## Composition shift by precursor depletion in a stirred reactor

A SiGe film $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ grows from disilane, $\mathrm{Si_2H_6}$, and germane, $\mathrm{GeH_4}$. If growth removes silicon and germanium from the gas in a proportion that differs from the feed, the Ge/Si ratio above the wafer differs from that at the inlet. The problems below turn this into a formula for the film composition.

**Premises.**

1. The reactor is in steady state and well mixed: the gas has one composition throughout, and the outlet stream carries this composition.
2. The gas is ideal. Disilane and germane are the sole carriers of silicon and germanium in it.
3. Every Si or Ge atom that leaves the gas inside the reactor enters the film, and the film has the same composition on all surfaces where it grows.
4. The film obeys the surface law $x/(1-x)=m\,p_{\mathrm{Ge}}/p_{\mathrm{Si}}$ with a constant $m>0$.

**Conventions.** The pressures $p_{\mathrm{Si}}$ and $p_{\mathrm{Ge}}$ count atoms: each is the partial pressure of the precursor times the number of Si or Ge atoms in its molecule. Flows $F_{\mathrm{Si}}$ and $F_{\mathrm{Ge}}$ are inlet flows of atoms, in moles of atoms per time. The inlet atom ratio is $r_{\mathrm{in}}=F_{\mathrm{Ge}}/F_{\mathrm{Si}}$, and the film ratio is $y=x/(1-x)$. The conversions $u$ and $v$ are the fractions of the entering Si and Ge atoms that end in the film.

### Problem 1. From molecules to atoms

A surface law is stated in molecular partial pressures as $y=\kappa\,P_{\mathrm{GeH_4}}/P_{\mathrm{Si_2H_6}}$. Find $m$, and express $r_{\mathrm{in}}$ by the molecular inlet flows $F_G$ of germane and $F_D$ of disilane.

**Solution.** A disilane molecule holds two Si atoms and a germane molecule one Ge atom. Hence

$$p_{\mathrm{Si}}=2P_{\mathrm{Si_2H_6}},\qquad p_{\mathrm{Ge}}=P_{\mathrm{GeH_4}},\qquad \frac{P_{\mathrm{GeH_4}}}{P_{\mathrm{Si_2H_6}}}=2\,\frac{p_{\mathrm{Ge}}}{p_{\mathrm{Si}}}.$$

Insertion into the molecular law gives $y=2\kappa\,p_{\mathrm{Ge}}/p_{\mathrm{Si}}$, and therefore

$$m=2\kappa .$$

The same count applied to the feed gives

$$r_{\mathrm{in}}=\frac{F_G}{2F_D}.$$

The product $m\,r_{\mathrm{in}}=\kappa F_G/F_D$ is free of the factor 2. A film grown from undepleted gas therefore has the same predicted composition in either count, provided that the coefficient and the ratio belong to the same count.

### Problem 2. Two expressions for the film ratio

Express $y$ through $r_{\mathrm{in}}$, $u$ and $v$ in two ways: first from the atoms that the film receives, then from the gas that remains.

**Solution.** *Atoms received.* By premise 3 the film takes up silicon at the rate $uF_{\mathrm{Si}}$ and germanium at the rate $vF_{\mathrm{Ge}}$. Since the film has one composition, its atom ratio is the ratio of these rates:

$$y=\frac{vF_{\mathrm{Ge}}}{uF_{\mathrm{Si}}}=r_{\mathrm{in}}\frac{v}{u}.$$

*Gas that remains.* In steady state the outlet carries the atoms that are not deposited, $(1-u)F_{\mathrm{Si}}$ and $(1-v)F_{\mathrm{Ge}}$. The outlet has the composition of the reactor gas, and in an ideal gas partial pressures stand in the ratio of the amounts. So

$$\frac{p_{\mathrm{Ge}}}{p_{\mathrm{Si}}}=r_{\mathrm{in}}\frac{1-v}{1-u},\qquad y=m\,r_{\mathrm{in}}\frac{1-v}{1-u}.$$

The decomposition of the precursors releases hydrogen and changes the total amount of gas. This changes both partial pressures by the same factor at fixed total pressure, and the factor cancels in the ratio. The two expressions thus hold with any amount of carrier gas.

### Problem 3. The depleted film ratio

Eliminate $v$ and find $y$ as a function of $m$, $r_{\mathrm{in}}$ and $u$. Which precursor is converted further?

**Solution.** For $0<u<1$, equating the two expressions of Problem 2 and dividing by $r_{\mathrm{in}}$ gives

$$\frac{v}{u}=m\,\frac{1-v}{1-u}\quad\Longrightarrow\quad v(1-u)=mu-muv .$$

Collecting the terms in $v$,

$$v\,\bigl(1-u+mu\bigr)=mu .$$

With the depletion factor

$$B=1+(m-1)u$$

the germanium conversion is

$$v=\frac{mu}{B}.$$

Insertion into $y=r_{\mathrm{in}}v/u$ yields the film law

$$\boxed{\;\frac{x}{1-x}=\frac{m\,r_{\mathrm{in}}}{1+(m-1)u}\;}$$

The remaining germanium fraction is

$$1-v=\frac{1+(m-1)u-mu}{B}=\frac{1-u}{B},$$

so the gas ratio in the reactor is $p_{\mathrm{Ge}}/p_{\mathrm{Si}}=r_{\mathrm{in}}/B$. Multiplied by $m$ it returns the film law, which confirms the elimination.

The conversions differ by

$$v-u=\frac{mu-u-(m-1)u^2}{B}=\frac{(m-1)\,u(1-u)}{B}.$$

Since $B=(1-u)+mu>0$, the sign is that of $m-1$. For $m>1$ germane is converted further than disilane, and the gas becomes poorer in germanium than the feed. For $m<1$ the order is reversed.

### Problem 4. Limits and the path between them

Find the film ratio as $u\to0$ and as $u\to1$. Show that its reciprocal moves linearly from one limit to the other.

**Solution.** As $u\to0$, $B\to1$ and

$$y\to m\,r_{\mathrm{in}} .$$

The gas then has the inlet ratio, and the film follows the surface law applied to the feed. As $u\to1$, $B\to m$ and

$$y\to r_{\mathrm{in}} .$$

In this limit $v\to1$ as well. All atoms of both kinds end in the film, so the film must repeat the feed, whatever the surface prefers.

Between the limits, write $B=(1-u)+mu$ and invert the film law:

$$\frac1y=\frac{(1-u)+mu}{m\,r_{\mathrm{in}}}=(1-u)\,\frac{1}{m\,r_{\mathrm{in}}}+u\,\frac{1}{r_{\mathrm{in}}}.$$

The reciprocal film ratio, which is the number of Si atoms per Ge atom in the film, is the mean of its two limits with weights $1-u$ and $u$. The film ratio is therefore monotonic in $u$. It falls with conversion for $m>1$, rises for $m<1$, and stays at $r_{\mathrm{in}}$ for $m=1$.

All curves meet at $y/r_{\mathrm{in}}=1$ at full conversion, although each starts from its own value $m$. Plotted is the film ratio divided by the inlet ratio against the silicon conversion $u$, with $m$ held fixed along each curve. In this form the curves hold for any feed ratio.

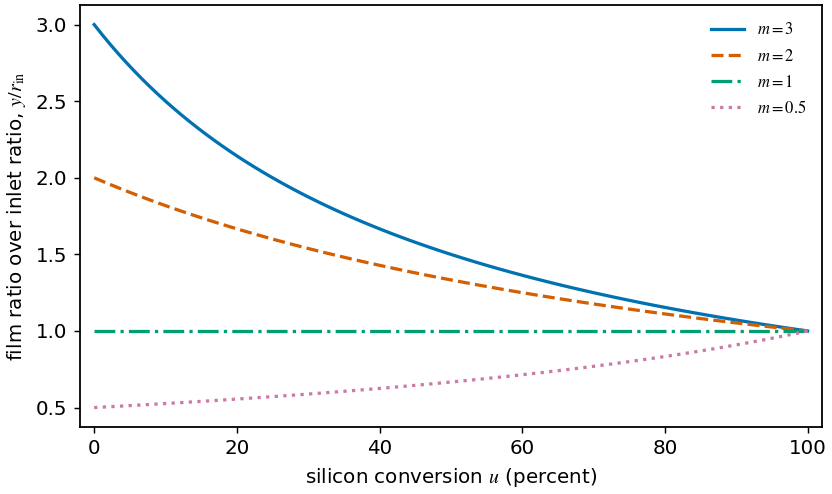

In molecular terms, with $m=2\kappa$, the law reads

$$y=\frac{\kappa F_G/F_D}{1+(2\kappa-1)u}.$$

The factor 2 that cancelled in the numerator remains in the depletion factor. Placing $\kappa$ where $m$ belongs in $B$ would give the limit $F_G/F_D$ at full conversion, twice the ratio that atom conservation demands.

### Problem 5. Conversion from surface rate and flow

Let $c_{\mathrm{Si}}$ and $c_{\mathrm{Ge}}$ be the atom concentrations in the gas, $A$ the area on which the film grows, and $Q$ the volume flow at the outlet, taken at reactor temperature and pressure. Define $k$ by writing the mean silicon flux into the film as $k\,c_{\mathrm{Si}}$ at the operating point. Find $u$ and $v$, and recover the film law from them.

**Solution.** The silicon balance equates the inlet flow to the sum of outlet flow and deposition:

$$F_{\mathrm{Si}}=Qc_{\mathrm{Si}}+Akc_{\mathrm{Si}} .$$

The deposited fraction is

$$u=\frac{Akc_{\mathrm{Si}}}{F_{\mathrm{Si}}}=\frac{\mathrm{Da}}{1+\mathrm{Da}},\qquad \mathrm{Da}=\frac{Ak}{Q}.$$

The Damköhler number $\mathrm{Da}$ compares deposition with removal by the flow.

The germanium flux is $y$ times the silicon flux. In an ideal gas at one temperature $p_{\mathrm{Ge}}/p_{\mathrm{Si}}=c_{\mathrm{Ge}}/c_{\mathrm{Si}}$, so the surface law gives

$$y\,k\,c_{\mathrm{Si}}=m\,\frac{c_{\mathrm{Ge}}}{c_{\mathrm{Si}}}\,k\,c_{\mathrm{Si}}=mk\,c_{\mathrm{Ge}} .$$

Germanium thus obeys the same balance with $k$ replaced by $mk$:

$$v=\frac{m\,\mathrm{Da}}{1+m\,\mathrm{Da}} .$$

The coefficient $m$ is the ratio of the two Damköhler numbers. The film ratio follows as

$$y=r_{\mathrm{in}}\frac vu=m\,r_{\mathrm{in}}\,\frac{1+\mathrm{Da}}{1+m\,\mathrm{Da}} .$$

Solving the expression for $u$ gives $\mathrm{Da}=u/(1-u)$. Then $1+\mathrm{Da}=1/(1-u)$ and $1+m\,\mathrm{Da}=B/(1-u)$, and their quotient $1/B$ restores the film law.

The definition of $k$ leaves its dependence on temperature, pressure and composition open. Such a dependence changes the conversion at which the reactor settles. At a given conversion and a given $m$, the film composition is unaffected by it.

### Problem 6. The shift in germanium fraction

Let $x_0$ be the germanium fraction at vanishing conversion. For $m>1$, find the shift $x_0-x$, the slope $dx/du$ at fixed feed ratio, and the largest shift that any feed ratio can produce at given $m$ and $u$. How must the feed be changed to restore $x_0$ at the same $u$?

**Solution.** Let $y_0=m\,r_{\mathrm{in}}$. From $x=y/(1+y)$ and $y=y_0/B$,

$$x_0=\frac{y_0}{1+y_0},\qquad x=\frac{y_0}{B+y_0}.$$

The difference is

$$x_0-x=\frac{y_0(B-1)}{(1+y_0)(B+y_0)} .$$

For the slope, $dB/du=m-1$ gives

$$\frac{dx}{du}=-\frac{(m-1)\,y_0}{(B+y_0)^2}=-\frac{(m-1)\,x(1-x)}{B},$$

where the last step uses $x(1-x)=y_0B/(B+y_0)^2$.

To find the largest shift, divide numerator and denominator of $x_0-x$ by $y_0$:

$$x_0-x=\frac{B-1}{1+B+y_0+B/y_0}.$$

For $m>1$ and $u>0$ the numerator is positive. The inequality of arithmetic and geometric means gives $y_0+B/y_0\ge2\sqrt B$, with equality at $y_0=\sqrt B$. Since $1+B+2\sqrt B=(1+\sqrt B)^2$,

$$x_0-x\le\frac{B-1}{(1+\sqrt B)^2}=\frac{\sqrt B-1}{\sqrt B+1}.$$

This bound requires $m$ and $u$ but not the feed ratio.

To restore $x_0$, the new feed ratio $r'$ must satisfy $m\,r'/B=m\,r_{\mathrm{in}}$, so

$$r'=B\,r_{\mathrm{in}} .$$

At constant disilane flow the germane flow is multiplied by $B$. The condition of equal $u$ is part of this result: if the added germane changes the silicon deposition rate, Problem 5 supplies a new $u$, and $B$ has to be evaluated there.

### Problem 7. Reading the surface coefficient from a depleted film

The film ratio $y$, the feed ratio $r_{\mathrm{in}}$ and the conversion $u$ are known. Find $m$, and find how small errors in $y$ and $u$ propagate into it.

**Solution.** Multiply the film law by its denominator and collect $m$:

$$y(1-u)+m\,y\,u=m\,r_{\mathrm{in}}\quad\Longrightarrow\quad m=\frac{y(1-u)}{r_{\mathrm{in}}-yu}.$$

By Problem 2, $yu=r_{\mathrm{in}}v$. The denominator is $r_{\mathrm{in}}(1-v)$, which is positive for $u<1$. If depletion is ignored, the quotient $y/r_{\mathrm{in}}$ is taken for the coefficient. It equals

$$m_{\mathrm{app}}=\frac{m}{B},$$

which lies below $m$ when $m>1$ and $u>0$.

For an error in $y$ at fixed $u$ and $r_{\mathrm{in}}$, differentiate the logarithm:

$$\frac{\partial\ln m}{\partial\ln y}=1+\frac{yu}{r_{\mathrm{in}}-yu}=\frac{r_{\mathrm{in}}}{r_{\mathrm{in}}-yu}=\frac1{1-v}=\frac{B}{1-u}.$$

A small relative error of the film ratio is amplified by the reciprocal of the unconverted germanium fraction. For an error in $u$ at fixed $y$ and $r_{\mathrm{in}}$,

$$\frac{\partial\ln m}{\partial u}=-\frac1{1-u}+\frac{y}{r_{\mathrm{in}}-yu}.$$

With $y=m\,r_{\mathrm{in}}/B$ and $r_{\mathrm{in}}-yu=r_{\mathrm{in}}(1-u)/B$, the second term is $m/(1-u)$. Hence

$$\frac{\partial\ln m}{\partial u}=\frac{m-1}{1-u}.$$

Both sensitivities grow without bound as $u\to1$ for $m>1$. The film then repeats the feed, and its composition no longer carries information about $m$.

### Problem 8. Disilane and germane at 40 percent disilane conversion

A model reactor receives 2 × 10⁻⁵ mol/s of disilane and 5 × 10⁻⁶ mol/s of germane. The disilane conversion is 40 percent. The molecular surface coefficient is assumed to be $\kappa$ = 1.5. Find the film composition, the shift caused by depletion, and the germane flow that would remove the shift at the same conversion. Verify the atom balance, and evaluate the sensitivities.

**Solution.** *Conversion to atoms.* Problem 1 gives

- $m=2\kappa$ = 3,
- $r_{\mathrm{in}}=F_G/(2F_D)$ = 0.125.

*Depletion.* The depletion factor is $B=1+(m-1)u$ = 1.80. The germane conversion $v=mu/B$ is 66.7 percent. The reactor gas has the atom ratio $r_{\mathrm{in}}/B$ = 0.0694.

*Film.* The film ratio is $y=m\,r_{\mathrm{in}}/B$ = 0.208, and the germanium fraction is $x=y/(1+y)$ = 0.172. The following table sets this state between the two limits for the same feed and the same $m$.

| Disilane conversion | Ge/Si atom ratio in gas | Ge/Si atom ratio in film | $x$ |
|---|---|---|---|
| $u\to0$ | 0.125 | 0.375 | 0.273 |
| 40 percent | 0.0694 | 0.208 | 0.172 |
| $u\to1$ | 0.0417 | 0.125 | 0.111 |

Depletion lowers the germanium fraction by $x_0-x$ = 0.100. The bound of Problem 6 for this $m$ and $u$ is 0.146, so the shift lies below it, as required.

*Atom balance.* The film receives $2uF_D$ = 1.60 × 10⁻⁵ mol/s of silicon atoms and $vF_G$ = 3.33 × 10⁻⁶ mol/s of germanium atoms. Their quotient is 0.208, the film ratio found above. The outlet carries $2(1-u)F_D$ = 2.40 × 10⁻⁵ mol/s of silicon atoms and $(1-v)F_G$ = 1.67 × 10⁻⁶ mol/s of germanium atoms. Their ratio times $m$ is 0.208. The film thus satisfies atom conservation and the surface law together.

*Corrected feed.* To restore $x_0$ = 0.273 at the same disilane flow and conversion, the germane flow must be $BF_G$ = 9.00 × 10⁻⁶ mol/s.

*Sensitivities.* The slope is $dx/du$ = −0.159. A rise of the disilane conversion by one percentage point therefore changes $x$ by −0.00159, to first order. If the film were used to find the surface coefficient without regard to depletion, it would give $m_{\mathrm{app}}$ = 1.67 in place of 3. With depletion included, a small relative error of $y$ enters $m$ multiplied by 3, and an error of one percentage point in $u$ changes $m$ by 3.33 percent, to first order.

These values belong to the model with the assumed $\kappa$. For another coefficient or feed, the same chain applies: convert to atom ratios, form $B$, and divide the undepleted film ratio $m\,r_{\mathrm{in}}$ by it.